Exact quadrature for the Dill equations with residual absorption

1. Statement

A resist film occupies 0 ≤ z ≤ d, with the depth z measured from the illuminated surface. Let m(z,t) be the fraction of the photoactive dissolution inhibitor still unconverted at time t, and let I(z,t) be the light intensity, a power per unit area. The Dill equations and their side conditions are

∂I/∂z = −(Am + B) I,   (1)

∂m/∂t = −C I m,   (2)

m(z,0) = 1,   I(0,t) = I₀(t).   (3)

The bleachable absorption coefficient A and the residual absorption coefficient B are inverse lengths. The exposure rate constant C is an area per unit energy. Absorption coefficients refer to base e, and ln is the natural logarithm. The intensity I₀ is taken just inside the surface, so the dose

E(t) = ∫₀ᵗ I₀(t′) dt′

is the energy per unit area that has entered the film.

Theorem. Let A, B and C be constants with A ≥ 0, B ≥ 0, A + B > 0 and C > 0, and let I₀(t) be continuous and non-negative. Then (1)–(3) have one and only one solution. The inhibitor fraction depends on time through E alone and may be written m(z,E). At the surface it is

m₀ = m(0,E) = exp(−CE),

and for E > 0 its value at depth z is the unique number in the interval m₀ ≤ m < 1 that satisfies

z = ∫ from m₀ to m(z,E) of dy / {y [A(1 − y) − B ln y]}.   (4)

The intensity follows from m without further integration:

I(z,t) = I₀(t) τ(z,E),   τ = [A(1 − m) − B ln m] / [A(1 − m₀) − B ln m₀].   (5)

For E = 0 the solution is m = 1 and τ = exp[−(A + B)z].

An equivalent form uses the variable u = −ln m, its surface value u₀ = CE, and the function

g(u) = A[1 − exp(−u)] + Bu.   (6)

In these terms (4) and (5) read

z = ∫ from u to u₀ of dv/g(v),   τ = g(u)/g(u₀).   (7)

Section 2 gives the premises behind (1)–(3), section 3 proves the theorem, section 4 draws its consequences, and section 5 applies it to a model i-line resist.

2. Premises

(a) Geometry. The film is laterally uniform and its thickness does not change. Monochromatic light of photon energy ħω enters at normal incidence and travels toward increasing z. The substrate is optically matched to the film, and there is no reflection or scattering within the film, so no light travels back toward the surface.

(b) Absorption. The intensity obeys the Lambert–Beer law ∂I/∂z = −αI, with the absorption coefficient α that holds at the same instant. The contributions of the constituents to α add.

(c) Composition. Before exposure the inhibitor has a uniform number density N and an absorption cross section σ₁ > 0. Each converted molecule leaves one photoproduct molecule of cross section σ₂, with 0 ≤ σ₂ ≤ σ₁. The resin and all other constituents contribute a fixed, uniform absorption coefficient α₀ ≥ 0.

(d) Kinetics. A photon absorbed by an inhibitor molecule converts it with a constant probability φ > 0. The inhibitor is neither formed nor destroyed in any other way, and inhibitor and photoproduct stay in place during the exposure.

By (c), the densities of inhibitor and photoproduct are Nm and N(1 − m). By (b),

α = σ₁Nm + σ₂N(1 − m) + α₀ = Am + B,

where

A = (σ₁ − σ₂)N,   B = σ₂N + α₀.

Together with (a), this gives (1). The unexposed film has α = A + B, and the fully converted film has α = B.

The photon flux is I/(ħω), so an inhibitor molecule absorbs photons at the rate σ₁I/(ħω). By (d) it is converted at φ times that rate, which gives (2) with

C = φσ₁/(ħω).

Premises (a)–(d) are the range of validity of everything that follows. A solution means a pair of continuous functions m and I that satisfy (1)–(3) and have continuous derivatives ∂m/∂t and ∂I/∂z.

3. Proof

Steps 1 to 5 show that any solution must have the form (4), which establishes uniqueness. Step 6 obtains the intensity. Step 7 shows that the functions so found do solve the equations, which establishes existence.

Step 1. The inhibitor fraction in terms of the local dose.

Define the dose that has reached depth z by

D(z,t) = ∫₀ᵗ I(z,t′) dt′.

Then ∂D/∂t = I, and (2) gives

∂[m exp(CD)]/∂t = exp(CD) (∂m/∂t + C I m) = 0.

At t = 0 we have m = 1 and D = 0, so the product m exp(CD) equals 1 at all times. Hence

m = exp(−CD),   u = −ln m = CD.   (8)

The variable u is therefore the local dose in units of 1/C. At the surface D = E, which gives u₀ = CE and m₀ = exp(−CE).

At fixed t, equation (1) is linear and homogeneous in I. Its solution is I₀(t) times an exponential, so I is non-negative, and it is positive at every depth whenever I₀ is positive. It follows that u > 0 throughout the film once E > 0.

Step 2. Integration of the absorption law over time.

Because ∂I/∂z is continuous, D may be differentiated under the integral sign. With (1), and with A and B constant,

∂D/∂z = −A ∫₀ᵗ m I dt′ − B ∫₀ᵗ I dt′.

The second integral is D. In the first, (2) gives mI = −(1/C) ∂m/∂t, so

∫₀ᵗ m I dt′ = [m(z,0) − m(z,t)]/C = (1 − m)/C.

Therefore

∂D/∂z = −(A/C)(1 − m) − BD.

Multiplying by C and using (8) to express m and D through u gives

∂u/∂z = −A[1 − exp(−u)] − Bu = −g(u),   u = u₀ at z = 0.   (9)

This is an ordinary differential equation in z. Time enters through the starting value u₀ and nowhere else.

Step 3. Properties of g.

From (6), g(0) = 0 and

g′(u) = A exp(−u) + B = Am + B.   (10)

The derivative of g is thus the local absorption coefficient. It is positive because A + B > 0, and for u ≥ 0 it does not exceed A + B. Integrating these two inequalities from 0 to u gives

0 < g(u) ≤ (A + B)u   for u > 0.   (11)

Step 4. Separation of variables.

Let E > 0. By Step 1, u is positive, and by (11) so is g(u). Equation (9) may therefore be divided by g(u). Integration from the surface to depth z gives

z = −∫₀ᶻ [1/g(u)] (∂u/∂z′) dz′ = ∫ from u to u₀ of dv/g(v),

which is the first equation of (7).

Now substitute y = exp(−v). Then dv = −dy/y and g(v) = A(1 − y) − B ln y. The limit v = u becomes y = m, and the limit v = u₀ becomes y = m₀. The minus sign in dv reverses the limits, and the result is

z = ∫ from m₀ to m of dy / {y [A(1 − y) − B ln y]}.

This is (4). For 0 < y < 1 the logarithm is negative, so the two terms in the square bracket add and the integrand is positive.

Step 5. The integral determines m uniquely.

For positive u and u₀ write

Φ(u,u₀) = ∫ from u to u₀ of dv/g(v).

At fixed u₀ this function is continuous and strictly decreasing in u, since ∂Φ/∂u = −1/g(u) < 0. It vanishes at u = u₀. For u < u₀, inequality (11) gives

Φ(u,u₀) ≥ ln(u₀/u)/(A + B),

which grows without bound as u → 0. Hence Φ takes each value z ≥ 0 once and only once on 0 < u ≤ u₀. The same inequality, with Φ = z, confines the root to

u₀ exp[−(A + B)z] ≤ u ≤ u₀.   (12)

So m = exp(−u) is uniquely fixed by z and E and lies in m₀ ≤ m < 1. The thickness d does not appear in Φ. The profile is defined for all z ≥ 0, and a film of thickness d contains the part with z ≤ d.

Step 6. The intensity.

The function Φ is continuously differentiable and ∂Φ/∂u is not zero. By the implicit function theorem, the root u of Φ(u,u₀) = z is a continuously differentiable function of z and u₀. Differentiating with respect to u₀ at fixed z gives

1/g(u₀) − [1/g(u)] ∂u/∂u₀ = 0,

so that

∂u/∂u₀ = g(u)/g(u₀).   (13)

By (8), ∂u/∂t = CI, and by the definition of E, du₀/dt = CI₀. The chain rule then turns (13) into I = I₀ g(u)/g(u₀). This is the second equation of (7), and with u = −ln m it is (5).

Step 7. The formulas solve the equations.

For E > 0, define u by Φ(u,u₀) = z, and put m = exp(−u), τ = g(u)/g(u₀) and I = I₀τ. Using (13),

∂m/∂t = −m (∂u/∂u₀) CI₀ = −C I m,

which is (2). Differentiating Φ(u,u₀) = z with respect to z returns ∂u/∂z = −g(u). With (10),

∂τ/∂z = g′(u) (∂u/∂z)/g(u₀) = −(Am + B) τ,

and multiplication by I₀ gives (1). At z = 0 we have u = u₀ and τ = 1, so I = I₀ there. Integrating the last equation from the surface gives a second expression for τ:

τ = exp[−∫₀ᶻ (Am + B) dz′].   (14)

As E → 0, (12) shows that u → 0 uniformly in z. Then m → 1, and (14) gives τ → exp[−(A + B)z]. These limits are the values stated for E = 0. Thus m and I are continuous at the start of the exposure, as are the right-hand sides of (1) and (2). The equations hold there too, and m(z,0) = 1. This completes the proof.

4. Consequences

Reciprocity and monotonicity

Two exposures with the same dose E leave the same inhibitor profile, whatever their durations and the time courses of their intensities. This follows because (4) contains I₀(t) through E alone.

For E > 0 the inhibitor fraction increases strictly with depth and decreases strictly with dose. Indeed, ∂u/∂z is negative by (9), ∂u/∂u₀ is positive by (13), and m = exp(−u) is a decreasing function of u.

Closed forms for A = 0 and for B = 0

If A = 0, then g(v) = Bv, and (7) gives z = ln(u₀/u)/B. Hence

u = u₀ exp(−Bz),   m = exp[−CE exp(−Bz)].   (15)

If B = 0, introduce the increasing function

L(v) = ln[exp(v) − 1],   L′(v) = 1/[1 − exp(−v)].

Then 1/g(v) = L′(v)/A, and (7) becomes L(u) = L(u₀) − Az. Its solution is u = W(u₀,z), where

W(x,z) = ln{1 + [exp(x) − 1] exp(−Az)}.   (16)

The corresponding inhibitor profile is

m = 1/{1 + [exp(CE) − 1] exp(−Az)}.   (17)

Closed-form bounds in the general case

For any A and B allowed by the theorem, the root of (7) satisfies

W(u₀ exp(−Bz), z) ≤ u ≤ exp(−Bz) W(u₀,z).   (18)

By (15) and (16), the left side is the value of u behind two separate layers, each of thickness z, of which the first has residual absorption alone and the second has bleachable absorption alone. The right side is the value behind the same layers in the opposite order.

To prove (18), define

η(u) = [1 − exp(−u)]/u = ∫₀¹ exp(−us) ds.

The integral form shows that η decreases as u increases. Dividing (9) by u gives

∂(ln u)/∂z = −B − Aη(u).

Fix a depth Z, and for 0 ≤ z ≤ Z put

p = u exp[−B(Z − z)],   q = u exp(Bz).

Both p and q have the logarithmic derivative −Aη(u) with respect to z. Since p ≤ u ≤ q, we have η(p) ≥ η(u) ≥ η(q), and therefore

dp/dz ≥ −A[1 − exp(−p)],   dq/dz ≤ −A[1 − exp(−q)].

Multiplying by the positive quantities L′(p) and L′(q), respectively, gives

dL(p)/dz ≥ −A,   dL(q)/dz ≤ −A.

Integrate from 0 to Z. Because L is increasing and L(W(x,Z)) = L(x) − AZ, the results are

p(Z) ≥ W(p(0),Z),   q(Z) ≤ W(q(0),Z).

The end values are p(0) = u₀ exp(−BZ), p(Z) = u(Z), q(0) = u₀ and q(Z) = u(Z) exp(BZ). Inserting them gives (18) at the arbitrary depth Z.

For B > 0 and z > 0, the right side of (18) is smaller than W(u₀,z). Dropping B at fixed A and C therefore overestimates the local dose and underestimates the remaining inhibitor at every depth below the surface.

A change of dose translates the profile

Take two doses with E₂ > E₁ > 0, and define

Δz = ∫ from CE₁ to CE₂ of dv/g(v).

Splitting the range of integration gives Φ(u,CE₂) = Φ(u,CE₁) + Δz for every u. By the uniqueness of the root,

m(z + Δz, E₂) = m(z,E₁).   (19)

Raising the dose thus moves the whole profile deeper by Δz without changing its shape.

Choose a level m* between 0 and 1, and put u* = −ln m*. Once CE ≥ u*, the profile passes through this level at the depth

z* = ∫ from u* to CE of dv/g(v).   (20)

Differentiation with respect to the upper limit gives

dz*/d(ln E) = CE/g(CE) = 1/[B + Aη(CE)].   (21)

This rate of advance is the same for every level that has been reached. By (11) the integral (20) grows without bound as E → ∞, and it is strictly increasing in E. There is consequently a unique dose E* at which the level m* arrives at the substrate, z* = d. For B = 0, equation (17) gives this dose in closed form:

E* = (1/C) ln[1 + (1/m* − 1) exp(Ad)].   (22)

Transmittance and the three constants

Define the internal transmittance T(E) = τ(d,E). Equation (14) relates it to the depth average ⟨m⟩ of the inhibitor fraction over the film. For A > 0,

⟨m⟩ = (−ln T − Bd)/(Ad).   (23)

By (12), m tends uniformly to 1 in the film as E → 0 and uniformly to 0 as E → ∞. The limiting transmittances are therefore

T₀ = exp[−(A + B)d],   T∞ = exp(−Bd).

To find the slope of T(E), differentiate ln T = ln g(u) − ln g(u₀) with respect to u₀, with u taken at z = d. Equations (13) and (10) give

d(ln T)/du₀ = [g′(u) − g′(u₀)]/g(u₀) = A[m(d,E) − m₀]/g(u₀).   (24)

For A > 0 this is positive, because m increases strictly with depth, so the transmittance rises monotonically from T₀ toward T∞.

As u₀ → 0, the derivative ∂u/∂u₀ at z = d tends to T₀, and so does the ratio u/u₀. Hence [m(d,E) − m₀]/u₀ → 1 − T₀, while g(u₀)/u₀ → A + B. Since d/dE = C d/du₀, the initial slope is

T′(0) = AC T₀(1 − T₀)/(A + B).

For A > 0, the two limits and the initial slope of the transmittance curve thus determine all three constants:

A = (1/d) ln(T∞/T₀),   B = −(1/d) ln T∞,   C = (A + B) T′(0)/[A T₀(1 − T₀)].   (25)

5. Numerical illustration

Consider a model of a DNQ–novolac resist, with diazonaphthoquinone (DNQ) as the inhibitor and novolac as the resin. A film of thickness d = 1 μm lies on a matched substrate and receives a dose E = 100 mJ/cm² of i-line light of wavelength 365 nm. The assumed Dill parameters at this wavelength are

A = 0.9 μm⁻¹,   B = 0.1 μm⁻¹,   C = 0.015 cm²/mJ.

All results below belong to this model and its assumed parameters.

At the surface u₀ = CE = 1.50, so m₀ = 0.2231. At each depth, solving the first equation of (7) for u gives m = exp(−u), and the second equation gives τ. The upper bound on u in (18) supplies a lower bound on m, and the lower bound on u supplies an upper bound on m. The last column is the profile (17), obtained by setting B = 0 with A and C unchanged.

z/d      m         τ         lower bound   upper bound   m for B = 0
0        0.2231    1         0.2231        0.2231        0.2231
1/4      0.2737    0.9224    0.2734        0.2740        0.2645
1/2      0.3300    0.8406    0.3288        0.3313        0.3106
3/4      0.3910    0.7561    0.3882        0.3940        0.3607
1        0.4549    0.6705    0.4502        0.4602        0.4140

At each tabulated depth below the surface, m lies between its bounds and the value for B = 0 lies below both. At the substrate the bounds enclose m in an interval of width 0.0099, while dropping B lowers m by 0.041.

During the exposure the internal transmittance rises from T₀ = 0.368 to T = 0.670, on its way to the limit T∞ = 0.905. From this value of T, equation (23) gives the mean inhibitor fraction ⟨m⟩ = 0.3330. Simpson's rule applied to the five tabulated values of m gives 0.3330, which checks the intensity formula (5) against the absorption law (1).

Finally, take an assumed target level m* = 0.4, for which u* = 0.916. By (20), the given dose carries this level to the depth z* = 0.786 μm, short of the substrate. By (21), the level is then advancing at 1.77 μm per unit increase of ln E. Solving z* = d gives the dose that brings it to the substrate, E* = 112.5 mJ/cm². With B set to zero, (22) gives 103.0 mJ/cm², which is 8.4 percent less than the dose required by the model with its residual absorption.

The inhibitor fraction m is plotted against z/d for Ad = 0.9, Bd = 0.1 and CE = 1.5, together with the two bounds from (18) and the profile (17) for B = 0. All four curves start from m₀ at the surface, and the bounds enclose the exact profile closely throughout the film. The curve for B = 0 falls increasingly below them, so it reaches the level m* = 0.4 deeper in the film than the exact profile, which does so at z*/d = 0.786.

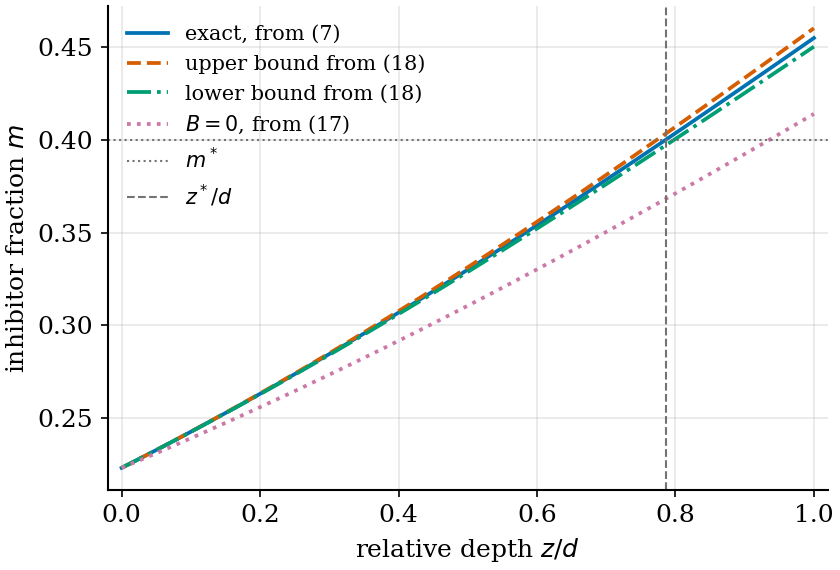

